# Local incidence angle on a coned spinning disc

On a coned spinning disc, a flat wafer has one normal direction at each instant, but its points cross the beam at different instants, when the disc has turned by different amounts. If the beam is also inclined to the spin axis, the local incidence angle therefore depends on position. This page derives that dependence and applies it to a nominal zero-degree B⁺ well implant along the silicon [001] axis.

## Premises and conventions

1. The beam is parallel. The unit vector $\mathbf u$ points from the wafer towards the source, so the ions travel along $-\mathbf u$.
2. The spin axis has unit vector $\hat{\mathbf z}$, on the side facing the source. The angle between $\mathbf u$ and $\hat{\mathbf z}$ is $a$, with $0\le a<\pi/2$.
3. The wafer is a flat circle of radius $w$. Its outward unit normal $\mathbf n$ makes the cone angle $b$ with $\hat{\mathbf z}$, with $0\le b<\pi/2$, and leans towards the spin axis. The wafer centre is at distance $R>w$ from that axis.
4. The central ray of the beam lies in a plane that contains the spin axis, the *meridional plane*. The slow scan translates the disc within this plane, in a direction not parallel to the beam.
5. The beam strikes the disc on one side of the spin axis, the *near side*, and nothing blocks it there.
6. Directions are compared with the wafer at its instantaneous orientation. The wafer's own velocity is left out.

The incidence angle $\theta$ is the angle between $\mathbf u$ and $\mathbf n$, so $\theta=0$ is normal incidence.

Choose fixed axes with $\hat{\mathbf x}$ in the meridional plane, pointing from the spin axis to the near side, and $\hat{\mathbf y}=\hat{\mathbf z}\times\hat{\mathbf x}$. The beam leans towards the spin axis in the same sense as the wafer normal:

$$\mathbf u=-\sin a\,\hat{\mathbf x}+\cos a\,\hat{\mathbf z}.$$

The disc rotation $\phi$ is the azimuth of the wafer centre about $\hat{\mathbf z}$, measured from $\hat{\mathbf x}$. At $\phi=0$ the wafer centre is in the meridional plane on the near side.

## Step 1: directions attached to the wafer

At rotation $\phi$, the horizontal unit vectors pointing outward from the spin axis and along the direction of increasing $\phi$ are

$$\boldsymbol\rho=\cos\phi\,\hat{\mathbf x}+\sin\phi\,\hat{\mathbf y},\qquad
\mathbf t=-\sin\phi\,\hat{\mathbf x}+\cos\phi\,\hat{\mathbf y}.$$

The wafer normal leans inward by $b$, so

$$\mathbf n=-\sin b\,\boldsymbol\rho+\cos b\,\hat{\mathbf z}.$$

The vector $\mathbf t$ is perpendicular to $\mathbf n$ and therefore lies in the wafer surface. It is the tangential direction. The second direction in the surface is

$$\mathbf r=\cos b\,\boldsymbol\rho+\sin b\,\hat{\mathbf z}.$$

It is perpendicular to $\mathbf n$, because $\mathbf r\cdot\mathbf n=-\sin b\cos b+\sin b\cos b=0$, and to $\mathbf t$. It is the radial direction on the wafer. The three vectors $\mathbf r,\mathbf t,\mathbf n$ are an orthonormal set that turns with the disc.

## Step 2: beam components at rotation $\phi$

From the definitions, $\mathbf u\cdot\boldsymbol\rho=-\sin a\cos\phi$ and $\mathbf u\cdot\hat{\mathbf z}=\cos a$. The normal component is

$$\boxed{\cos\theta=\mathbf u\cdot\mathbf n=\cos a\cos b+\sin a\sin b\cos\phi.}\tag{1}$$

The tangential component is

$$u_t=\mathbf u\cdot\mathbf t=\sin a\sin\phi,\tag{2}$$

with magnitude $\sin a\,|\sin\phi|$. The radial component is

$$u_r=\mathbf u\cdot\mathbf r=\cos a\sin b-\sin a\cos b\cos\phi
=\sin(b-a)+\sin a\cos b\,(1-\cos\phi).\tag{3}$$

Since $\mathbf u$ is a unit vector, $u_t^2+u_r^2=\sin^2\theta$.

A varying tangential component does not by itself make $\theta$ vary. On a flat disc, $b=0$, equation (1) gives $\theta=a$ at every rotation, while $u_t=\sin a\sin\phi$ and $u_r=-\sin a\cos\phi$. The beam then keeps its tilt and changes its azimuth on the wafer. Variation of $\theta$ requires both $\sin a$ and $\sin b$ to be non-zero.

## Step 3: half-angle form

Put $\cos\phi=1-2\sin^2(\phi/2)$ into (1) and use $\cos a\cos b+\sin a\sin b=\cos(a-b)$:

$$\cos\theta=\cos(a-b)-2\sin a\sin b\,\sin^2\frac{\phi}{2}.$$

Replacing both $\cos\theta$ and $\cos(a-b)$ by their half-angle expressions gives

$$\sin^2\frac{\theta}{2}=\sin^2\frac{a-b}{2}+\sin a\sin b\,\sin^2\frac{\phi}{2}.\tag{4}$$

Both terms on the right are non-negative. Hence $\theta\ge|a-b|$, with equality at $\phi=0$. For $a,b>0$ the angle $\theta$ grows with $|\phi|$ up to $|\phi|=\pi$.

## Step 4: which rotation belongs to which wafer point

Label a wafer point by its coordinates from the wafer centre, $x$ along $\mathbf t$ and $y$ along $\mathbf r$. With the centre at height $h_0$ along the spin axis, the point is at

$$\mathbf P=R\boldsymbol\rho+h_0\hat{\mathbf z}+x\,\mathbf t+y\,\mathbf r .$$

Its component along $\boldsymbol\rho$ is

$$g=R+y\cos b,$$

which is positive because $|y|\le w<R$. Its component along $\mathbf t$ is $x$. Its distance from the spin axis is therefore

$$D=\sqrt{g^2+x^2}.$$

The central ray can hit the point when the point is in the meridional plane, that is, when $\mathbf P\cdot\hat{\mathbf y}=0$:

$$g\sin\phi+x\cos\phi=0.\tag{5}$$

On the near side $\mathbf P\cdot\hat{\mathbf x}=g\cos\phi-x\sin\phi$ is positive. These two conditions fix the rotation:

$$\sin\phi=-\frac{x}{D},\qquad \cos\phi=\frac{g}{D},\qquad \tan\phi=-\frac{x}{R+y\cos b}.\tag{6}$$

Substitution confirms that (5) holds and that $\mathbf P\cdot\hat{\mathbf x}=(g^2+x^2)/D=D>0$.

The slow scan brings the ray onto the point. Within the meridional plane, the point's distance from the ray changes linearly with the translation, since the translation is not parallel to the beam, so one scan position makes it zero. The translation does not rotate the wafer, so $\phi$ from (6) fixes the direction of incidence.

## Step 5: incidence angle as a map of the wafer

Insert (6) into (1) and (2):

$$\boxed{\cos\theta(x,y)=\cos a\cos b+\sin a\sin b\,\frac{R+y\cos b}{\sqrt{(R+y\cos b)^2+x^2}}}\tag{7}$$

$$u_t(x,y)=-\sin a\,\frac{x}{\sqrt{(R+y\cos b)^2+x^2}}.\tag{8}$$

The angle $\theta$ is even in $x$, whereas $u_t$ is odd. Two points at $+x$ and $-x$ with the same $y$ have the same incidence angle, but the beam leans in opposite tangential directions.

Expanding (7) to second order in $x$ gives

$$\cos\theta=\cos(a-b)-\frac{\sin a\sin b}{2g^2}\,x^2+\dots\tag{9}$$

## Step 6: the nominal zero-degree setting

A nominal zero-degree implant requires $\theta=0$ at the wafer centre. There $x=0$ and $\phi=0$, so (4) requires $a=b$. Equation (4) then becomes

$$\sin\frac{\theta}{2}=\sin a\,\left|\sin\frac{\phi}{2}\right|.\tag{10}$$

For $a>0$, the central ray has $\theta=0$ on the whole line $x=0$ and at no other wafer point. Dividing (10) by $|\phi|/2$ and letting $\phi\to0$ gives $\theta/|\phi|\to\sin a$. Since $|\phi|/|x|\to1/g$ in the same limit, the leading term near the line $x=0$ is

$$\theta\simeq\frac{|x|\sin a}{R+y\cos b},\tag{11}$$

with $\theta$ in radians.

The direction of the residual tilt follows from (2) and (3) with $a=b$:

$$\frac{u_r}{u_t}=\cos a\,\frac{1-\cos\phi}{\sin\phi}=\cos a\tan\frac{\phi}{2}.$$

This ratio tends to zero with $\phi$, so near the line $x=0$ the residual tilt is tangential to leading order.

## Step 7: largest angle on the wafer

By (10), the largest $\theta$ occurs where $|\phi|$ is largest. Because of the symmetry in $x$, take $x>0$ and define

$$k=|\tan\phi|=\frac{x}{R+y\cos b}.$$

Points with a given $k$ lie on the straight line $x-k\,y\cos b=kR$. Its distance from the wafer centre is

$$\frac{kR}{\sqrt{1+k^2\cos^2 b}}=\frac{R}{\sqrt{1/k^2+\cos^2 b}},$$

which increases with $k$. The line meets the wafer if this distance is at most $w$. The largest $k$ therefore belongs to the line that touches the rim:

$$k_m^2R^2=w^2(1+k_m^2\cos^2b)
\quad\Longrightarrow\quad
k_m=\frac{w}{\sqrt{R^2-w^2\cos^2b}}.\tag{12}$$

The point of contact is the foot of the perpendicular from the wafer centre to this line:

$$x_m=\frac{w\sqrt{R^2-w^2\cos^2b}}{R},\qquad
y_m=-\frac{w^2\cos b}{R}.\tag{13}$$

Its mirror image at $-x_m$ has the same incidence angle. The negative $y_m$ places both points on the half of the wafer nearer the spin axis. With $\phi_m=\arctan k_m$, the maximum for the central ray is

$$\boxed{\theta_m=2\arcsin\!\left(\sin a\,\sin\frac{\phi_m}{2}\right),\qquad a=b.}\tag{14}$$

## Step 8: rays beside the central ray

A beam of finite width also contains parallel rays displaced by $\eta$ along $\hat{\mathbf y}$. Such a ray hits a wafer point when $\mathbf P\cdot\hat{\mathbf y}=\eta$:

$$g\sin\phi+x\cos\phi=\eta.$$

Write $g=D\cos\delta$ and $x=D\sin\delta$, with $\delta=\arctan(x/g)$. The left side becomes $D\sin(\phi+\delta)$. On the near side $\cos(\phi+\delta)>0$, so for $|\eta|<D$

$$\phi=\arcsin\frac{\eta}{D}-\arctan\frac{x}{g}.\tag{15}$$

For $\eta=0$ this is (6). Equations (1) to (4) and (10) hold for every ray, because they contain the rotation and no position. At the wafer centre, (15) gives $\sin\phi=\eta/R$ and hence $u_t=\eta\sin a/R$. For $a,b>0$, $\theta$ varies with $\phi$ by (4), so a point receives a range of incidence angles during its passes through a beam of finite width, even at the wafer centre.

## Numerical illustration: B⁺ well implant along silicon [001]

The wafer is silicon with its [001] axis parallel to $\mathbf n$ everywhere, so $\theta$ is also the angle between the beam and [001]. The wafer radius is $w$ = 100 mm and the B⁺ energy is $E$ = 300 keV. The model disc has an assumed mounting radius $R$ = 500 mm and assumed matched angles $a=b$ = 5°. The angles below are results for this model disc.

An ion of momentum $p$ has momentum $p\sin\theta$ perpendicular to [001]. With the non-relativistic kinetic energy $E=p^2/2m$, the energy of the transverse motion before the ion enters the crystal is

$$E_\perp=E\sin^2\theta.$$

For the central ray, (6), (8), (10) and (13) give:

| Wafer point | $x$ (mm) | $y$ (mm) | $\phi$ (°) | $u_t$ | $\theta$ (°) | $E_\perp$ (eV) |
|---|---|---|---|---|---|---|
| Centre | 0 | 0 | 0 | 0 | 0 | 0 |
| Half radius | 50 | 0 | −5.71 | −0.00867 | 0.498 | 22.6 |
| Tangential edge | 100 | 0 | −11.3 | −0.0171 | 0.984 | 88.5 |
| Largest angle | 98.0 | −19.9 | −11.5 | −0.0174 | 1.00 | 92.0 |

At the tangential edge, the leading term (11) gives 0.999°, which is 1.5 % above the value from (10).

Step 5 gives the incidence angle as a map of the wafer, plotted here for the central ray from the centre to the tangential edge along $y=0$, with $R$ = 500 mm, $b$ = 5° and a beam angle $a$ that equals $b$ or exceeds it by 0.5° or 1°. Only the matched setting starts from $\theta=0$, and its angle rises almost in proportion to $x$. A mismatch raises the angle along the whole line, most strongly at the wafer centre, where $\theta=|a-b|$.

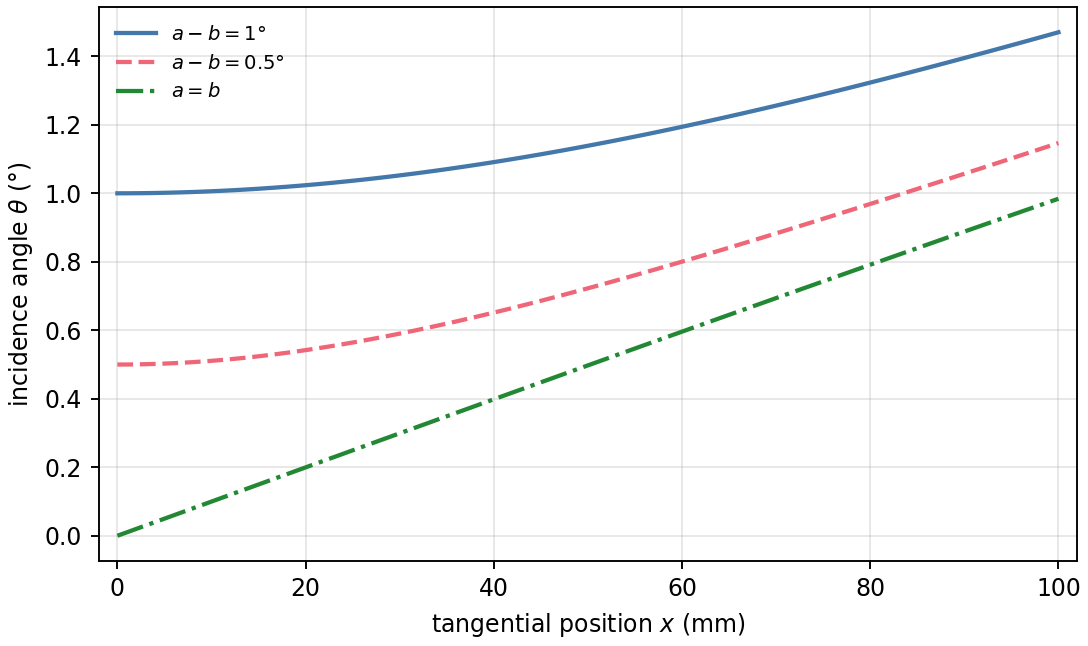

Now give the beam an assumed half-width of 20 mm along $\hat{\mathbf y}$. Equation (15) with $\eta$ equal to plus or minus this half-width gives the outermost rays. At the wafer centre, $\theta$ ranges from 0 to 0.200°. At the tangential edge, it ranges from 0.789° to 1.18°.

The nominal zero-degree implant on this model disc therefore has a central-ray incidence angle that rises from zero on the line $x=0$ to $\theta_m$ = **1.00°** from [001], with opposite tangential tilts on the two halves of the wafer.